## Question: how dry must the hydrogen be to keep a silicon wafer oxide-free at load-in?

> I load a bare silicon wafer at 650 °C into purified hydrogen at 1000 Pa. The gas flows over the wafer as a laminar boundary layer. Residual water can etch the silicon by forming SiO vapour, or it can leave SiO₂ behind. My bulk water pressure is 1.8 × 10⁻⁶ Pa. Does the surface stay free of oxide, and what is the limit? I have no measured thermochemistry, so a model with stated parameters is fine.

## Answer

The surface does not stay free of oxide in the model below. The limit follows from equal **fluxes** of arriving and departing oxygen. Equal pressures give a limit that is too high.

### Premises and notation

The gas is ideal and has the wafer temperature $T$. Water and SiO are dilute in hydrogen of uniform pressure $p_{\mathrm H}$, they do not react in the gas, and the incoming gas carries no SiO. SiO is the one species that carries oxygen away from the silicon. "Oxide-free" means that no SiO₂ phase can grow; adsorbed oxygen is not counted as oxide.

- $p_b$ is the water pressure in the bulk gas, and $p_w$ is the water pressure at the wafer.
- $p_s$ is the SiO pressure at the wafer.
- $D_W$ and $D_S$ are the diffusivities of water and SiO in hydrogen, with $r=D_S/D_W$.
- $p_0$ = 100000 Pa is the standard pressure. Solid Si and SiO₂ have unit activity.

Two reactions matter:

$$\mathrm{Si+SiO_2\rightleftharpoons 2\,SiO},\qquad \Delta G_1,$$

$$\mathrm{Si+H_2O\rightleftharpoons SiO+H_2},\qquad \Delta G_2.$$

Both $\Delta G$ are standard Gibbs energies at $T$, per mole of reaction as written. The second reaction is taken to be in local equilibrium at the wafer.

The model uses the assumed values $\Delta G_1$ = 380 kJ/mol, $\Delta G_2$ = 18 kJ/mol and $r$ = 0.75. All pressures calculated from them belong to this model.

The first equilibrium gives $(p_s/p_0)^2=e^{-\Delta G_1/RT}$, so silicon and its oxide coexist at

$$p_e=p_0\,e^{-\Delta G_1/(2RT)} .$$

For $p_s<p_e$, the reaction Gibbs energy $\Delta G_1+2RT\ln(p_s/p_0)$ is negative, and SiO₂ in contact with Si is consumed. For $p_s>p_e$ it is positive, and SiO₂ can grow. Here $p_e$ = 1.78 × 10⁻⁶ Pa.

The second equilibrium fixes the water that remains at the wafer:

$$p_w=\beta p_s,\qquad \beta=\frac{p_{\mathrm H}}{p_0}\,e^{\Delta G_2/RT}.$$

Here $\beta$ = 0.104.

### Wrong attempt

**This attempt is wrong. Its answer must not be used.**

1. Each water molecule that reacts produces one SiO molecule.
2. The water pressure lost between bulk and wafer therefore reappears as SiO pressure:
$$p_s=p_b-p_w .$$
3. With $p_w=\beta p_s$, this gives $p_s=p_b/(1+\beta)$.
4. The surface is oxide-free while $p_s<p_e$, hence
$$p_b<p_e(1+\beta)\qquad\text{(wrong)}.$$

The number is 1.96 × 10⁻⁶ Pa. The bulk reading of 1.8 × 10⁻⁶ Pa lies below it, so the attempt declares the wafer safe.

In the limit $\beta\to0$, step 2 sets the bulk water pressure equal to the SiO pressure at the wafer, and the claimed limit becomes $p_b<p_e$.

### The symptom

Place a small patch of SiO₂ on the silicon and set the bulk water to the claimed limit, $p_b=p_e(1+\beta)$. At a true limit the patch neither grows nor shrinks.

Silicon and oxide now coexist, so $p_s=p_e$ and $p_w=\beta p_e$. Let $h_W$ and $h_S$ be the mass-transfer coefficients of water and SiO, defined as molar flux divided by the concentration difference across the layer. Since concentration is $p/RT$, the oxygen fluxes are

$$J_{\rm in}=\frac{h_W(p_b-p_w)}{RT}=\frac{h_Wp_e}{RT},\qquad
J_{\rm out}=\frac{h_Sp_e}{RT}.$$

Their difference is the oxygen that stays on the wafer. As a fraction of the arriving oxygen it is

$$1-\frac{J_{\rm out}}{J_{\rm in}}=1-\frac{h_S}{h_W}.$$

With the coefficients derived below, this fraction is 17.5 percent. The patch grows at the very pressure that was supposed to mark the limit.

### The faulty line

The fault is in step 2, $p_s=p_b-p_w$. Step 1 is a statement about numbers of molecules reacting per unit time, so it equates fluxes:

$$h_W(p_b-p_w)=h_Sp_s .$$

Step 2 follows from this balance if $h_W=h_S$. SiO diffuses more slowly than water in the model, so it needs a larger pressure difference to carry the same flux.

### Mended derivation

**Transport through the layer.** Let $x$ run along the wafer from its leading edge and $y$ away from its surface. Within the concentration layers, take the gas velocity as $\gamma y$ parallel to the wafer, with constant shear rate $\gamma$, and leave out diffusion along $x$. For either species, the concentration $c$ obeys

$$\gamma y\,\frac{\partial c}{\partial x}=D\,\frac{\partial^2 c}{\partial y^2}.$$

Let $c=c_0$ at the wafer and $c=c_\infty$ in the incoming gas and far from the wafer. The solution is

$$c=c_0+\frac{c_\infty-c_0}{\Gamma(4/3)}\int_0^{\eta}e^{-s^3}\,ds,\qquad
\eta=y\left(\frac{\gamma}{9Dx}\right)^{1/3}.$$

The prefactor is fixed by $\int_0^\infty e^{-s^3}ds=\Gamma(4/3)$. The slope at $y=0$, multiplied by $D$, gives the flux towards the wafer, $h(c_\infty-c_0)$, with

$$h=\frac{D^{2/3}}{\Gamma(4/3)}\left(\frac{\gamma}{9x}\right)^{1/3}.$$

Water and SiO see the same $\gamma$ and the same $x$. Their ratio is therefore

$$\frac{h_S}{h_W}=\left(\frac{D_S}{D_W}\right)^{2/3}=r^{2/3}.$$

The exponent is not 1, because the effective layer thickness $D/h$ itself grows as $D^{1/3}$: the slower species has the thinner layer. The ratio does not depend on $x$, so uniform values of $p_w$ and $p_s$ along the wafer satisfy the balance everywhere, as the solution requires.

**Oxygen balance.** In the steady state a bare surface stores no oxygen. Inserting $p_w=\beta p_s$ into the flux balance gives

$$p_b-\beta p_s=r^{2/3}p_s
\quad\Longrightarrow\quad
p_s=\frac{p_b}{r^{2/3}+\beta}.$$

**The limit.** The condition $p_s<p_e$ becomes

$$\boxed{\,p_b<p_{\rm lim}=p_e\left[\left(\frac{D_S}{D_W}\right)^{2/3}+\beta\right]\,}$$

with $p_e=p_0e^{-\Delta G_1/(2RT)}$ and $\beta=(p_{\mathrm H}/p_0)\,e^{\Delta G_2/RT}$.

The first term is the water whose oxygen leaves as SiO. The second is the water pressure that hydrogen maintains at the wafer through the reverse reaction. For $\beta\ll r^{2/3}$ the limit reduces to

$$p_b<p_e\left(\frac{D_S}{D_W}\right)^{2/3}.$$

**The patch test again.** With oxide present, $p_s=p_e$ and $p_w=\beta p_e$. The net oxygen flux into the surface is then

$$J_{\rm in}-J_{\rm out}=\frac{h_W}{RT}\left(p_b-p_{\rm lim}\right).$$

It vanishes at the mended limit, is positive above it and negative below it. The symptom is gone.

### Size of the error at load-in

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| Limit on bulk water, Pa | 1.96 × 10⁻⁶ | 1.65 × 10⁻⁶ |
| The same limit relative to hydrogen, parts per billion | 1.96 | 1.65 |
| SiO pressure at the wafer for the given reading, Pa | 1.63 × 10⁻⁶ | 1.94 × 10⁻⁶ |
| Verdict for the given reading | oxide-free | oxide can grow |

The wrong limit exceeds the mended one by the factor

$$\frac{1+\beta}{r^{2/3}+\beta},$$

which is 1.19 here, an excess of 18.8 percent. The absolute excess is $(1-r^{2/3})p_e$, or 3.10 × 10⁻⁷ Pa, and does not depend on the hydrogen pressure.

The limit on the bulk water pressure is plotted against the hydrogen pressure for both derivations, at 650 °C with $\Delta G_1$ = 380 kJ/mol, $\Delta G_2$ = 18 kJ/mol and $r$ = 0.75. The two limits rise as parallel lines, and at the given hydrogen pressure the bulk reading lies between them. The mended limit rises above this reading only when the hydrogen pressure exceeds 1800 Pa.

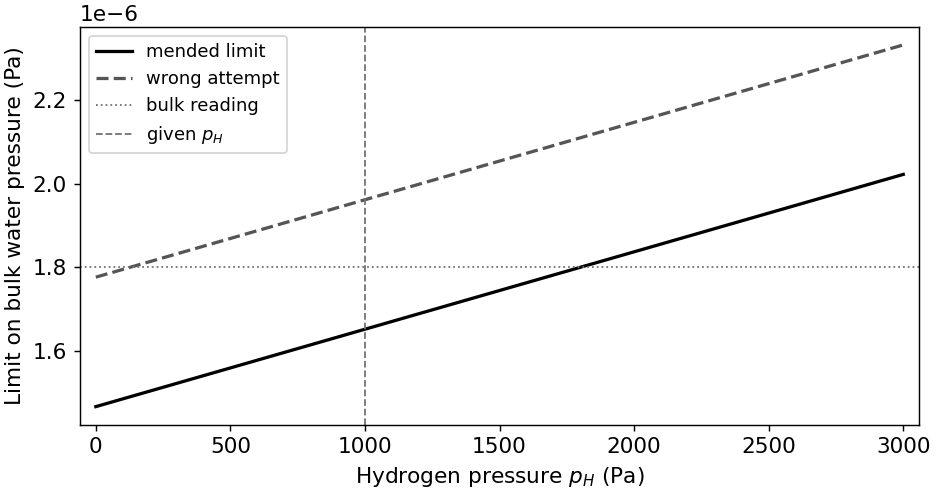

Your reading of 1.8 × 10⁻⁶ Pa falls between the two limits. The flux balance puts the SiO pressure of a bare surface at 1.94 × 10⁻⁶ Pa, above the coexistence value of 1.78 × 10⁻⁶ Pa, so SiO₂ can grow. To meet the model's limit at this temperature and hydrogen pressure, the bulk water must be brought below 1.65 × 10⁻⁶ Pa.